TRANSCONDUCTANCE EFFICIENCY AND INVERSION COEFFICIENT: SOLUTION KEY

Question

A long n-channel MOSFET has constant mobility μ and constant slope factor n. Its inversion coefficient is IC = ID/Ispec, with Ispec = 2nμCox(W/L)φt² and φt = kB·T/e.

(a) Relate the inversion charge at a channel end to the terminal voltages. [5 marks]
(b) Find the drain current in terms of the charges at the two ends. [5 marks]
(c) Show that in saturation gm/ID = 1/{nφt[1/2 + √(1/4 + IC)]}, and find both limits. [6 marks]
(d) Evaluate the result for a model silicon operational-amplifier input pair at IC = 0.1. [4 marks]

Conventions and premises

All voltages are referred to the body. The coordinate x runs from the source, x = 0, to the drain, x = L. The drain current ID is positive when it enters the drain. Q > 0 is the magnitude of the electron charge per unit area, ψ is the surface potential, and e > 0 is the elementary charge. Cox is the gate capacitance per unit area, and W is the channel width. The transconductance is gm = ∂ID/∂VG at fixed source voltage VS and drain voltage VD.

P1. The channel is gradual: at each x the charge balance is that of a one-dimensional gate stack. The p-type body has uniform acceptor density NA and is depleted below the channel. The flat-band voltage VFB is constant.

P2. The depletion charge is replaced by its tangent at a fixed surface potential ψ0.

P3. The electrons form a thin sheet with Boltzmann statistics, Q = Q0·exp[(ψ − V)/φt]. Here Q0 is a positive constant, and V is the electron quasi-Fermi potential, equal to VS at the source and VD at the drain.

P4. Electrons carry the current by drift and diffusion, with constant μ and the Einstein relation D = μφt. The state is steady, without generation, recombination or gate current.

P5. Saturation means the limit VD → ∞ at fixed VG and VS within this model.

Solution

(a) Charge and voltage

The gate charge balances the electron and depletion charges, so

VG − VFB = ψ + [Q + Qdep(ψ)]/Cox, with Qdep = √(2eεs·NA·ψ),

where εs is the permittivity of the semiconductor. The slope of the tangent in P2 is

dQdep/dψ at ψ0 = √[eεs·NA/(2ψ0)].

Define

n = 1 + √[eεs·NA/(2ψ0)]/Cox.

This n is constant because NA, ψ0, εs and Cox are fixed. The differential of the linearised balance is

dVG = n dψ + dQ/Cox.   (1)

The logarithmic differential of P3 is dQ/Q = (dψ − dV)/φt, hence

dψ = dV + φt dQ/Q.   (2)

Introduce the dimensionless charge q = Q/(2nCoxφt). Then dQ/Cox = 2nφt dq and dQ/Q = dq/q. Inserting (2) in (1) gives

dVG − n dV = nφt(2 + 1/q) dq.   (3)

Two derivatives follow at a channel end:

∂q/∂VG = q/[nφt(1 + 2q)] at fixed V,   (4)
∂q/∂V = −q/[φt(1 + 2q)] at fixed VG.   (5)

Integrating (3) along the channel at fixed VG, with qs at the source and qd at the drain, gives

VD − VS = φt[2(qs − qd) + ln(qs/qd)].   (6)

Here qs is fixed by VG and VS. The right side of (6) rises without bound as qd → 0, so the saturation limit P5 is qd → 0.

(b) Drain current

The electron current per unit width, counted along +x, is −μQ dψ/dx + μφt dQ/dx. The first term is drift in the field −dψ/dx, and the second is diffusion of negative carriers. A current entering the drain flows along −x, so

ID = μW(Q dψ/dx − φt dQ/dx).

At fixed VG, equation (1) gives dψ = −dQ/(nCox). Therefore

ID = −μW[Q/(nCox) + φt] dQ/dx.

By P4, ID does not depend on x. Integration from x = 0 to x = L gives

ID·L = μW ∫ [Q/(nCox) + φt] dQ, from Q(L) to Q(0).

With Q = 2nCoxφt·q, the bracket is φt(1 + 2q) and dQ = 2nCoxφt dq. Hence

ID = 2nμCox(W/L)φt² ∫ (1 + 2q) dq, from qd to qs,
ID = Ispec[(qs² + qs) − (qd² + qd)].   (7)

(c) Transconductance efficiency

Since μ and n are constant, Ispec does not depend on VG. At either end, (4) gives

∂(q² + q)/∂VG = (1 + 2q)·q/[nφt(1 + 2q)] = q/(nφt).

Differentiating (7) at fixed VS and VD therefore gives

gm = Ispec(qs − qd)/(nφt).   (8)

The current (7) factors as ID = Ispec(qs − qd)(1 + qs + qd). For qs > qd, division yields

gm/ID = 1/[nφt(1 + qs + qd)].   (9)

In saturation qd → 0, so (7) becomes

IC = qs² + qs.

The charge is positive, which selects the root

qs = −1/2 + √(1/4 + IC).

Substitution in (9) with qd → 0 gives the required result:

gm/ID = 1/{nφt[1/2 + √(1/4 + IC)]}.   (10)

Weak inversion, IC → 0: the square root tends to 1/2 and the bracket to 1. Thus

gm/ID → 1/(nφt).

Strong inversion, IC → ∞: the bracket divided by √IC equals

1/(2√IC) + √[1 + 1/(4IC)],

which tends to 1. Thus

gm/ID ~ 1/(nφt√IC),

where ~ means that the ratio of the two sides tends to 1.

The two limits cross at IC = 1, where the full result (10) lies below both, at 0.618 of the weak-inversion value. The figure shows the normalised efficiency nφt·gm/ID in saturation against IC, a form in which no value of n or φt has to be chosen. The full curve leaves the weak-inversion limit gradually and approaches the strong-inversion limit from below.

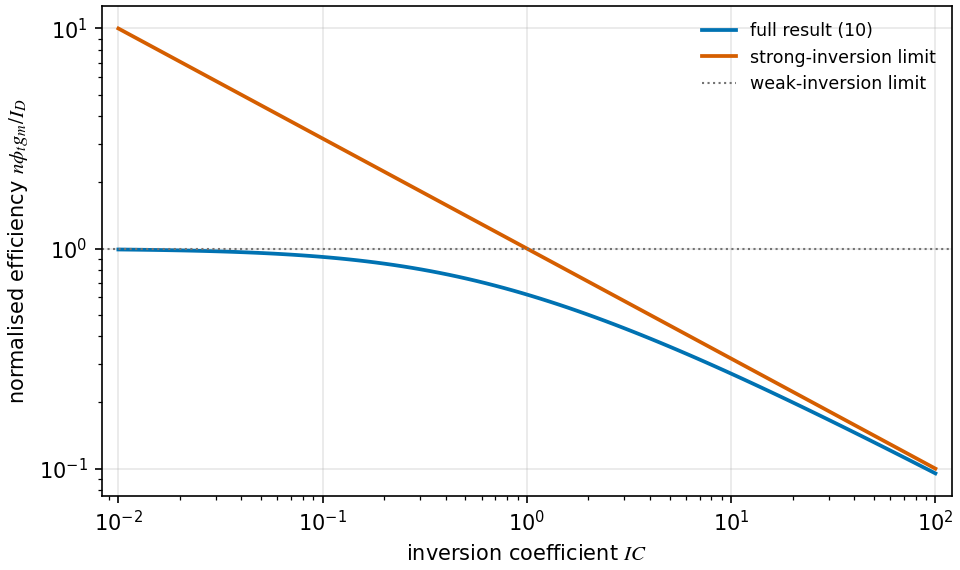

Result (10) holds under P1 to P5.

(d) Model silicon input pair

Two identical saturated transistors share a source node fed by a constant tail current, so each carries half of it at balance. Let the gates receive small signals +v/2 and −v/2, and let vs be the resulting change of the source voltage. By (5) and (7), each drain current changes with the source voltage at the rate −gs, where gs = Ispec·qs/φt > 0. To first order the current changes are

i1 = gm·v/2 − gs·vs,
i2 = −gm·v/2 − gs·vs.

The constant tail current requires i1 + i2 = 0, hence vs = 0 and i1 − i2 = gm·v. The differential transconductance of the pair is the gm of one transistor.

Data: the temperature is 300 K, the tail current is 2 × 10⁻⁵ A, and IC = 0.1 in each transistor. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The following model parameters are assumed:

acceptor density NA = 10¹⁷ cm⁻³
linearisation potential ψ0 = 0.8 V
gate-insulator relative permittivity 4
gate-insulator thickness 7 nm
electron mobility μ = 400 cm²/(V s)

Step 1. The gate capacitance per unit area is the insulator permittivity divided by its thickness:

Cox = 0.00506 F/m².

The definition of n in part (a) gives n = 1.201.

Step 2. The thermal voltage is φt = 25.85 mV.

Step 3. The source charge is qs = −1/2 + √(1/4 + IC) = 0.09161, so the bracket in (10) is 1 + qs = 1.0916.

Step 4. Equation (10) gives

gm/ID = 29.5 V⁻¹.

The weak-inversion limit of the same model is 1/(nφt) = 32.2 V⁻¹. The ratio of the first value to the second is 1/(1 + qs) = 0.916.

Step 5. Each transistor carries ID = 1.00 × 10⁻⁵ A, so the differential transconductance is

gm = (gm/ID)·ID = 2.95 × 10⁻⁴ A/V.

Step 6. The required specific current is Ispec = ID/IC = 1.00 × 10⁻⁴ A. Its definition then fixes the aspect ratio of each transistor:

W/L = Ispec/(2nμCoxφt²) = 308.

These numbers belong to the model pair with the assumed parameters. Its transconductance efficiency at IC = 0.1 is 29.5 V⁻¹.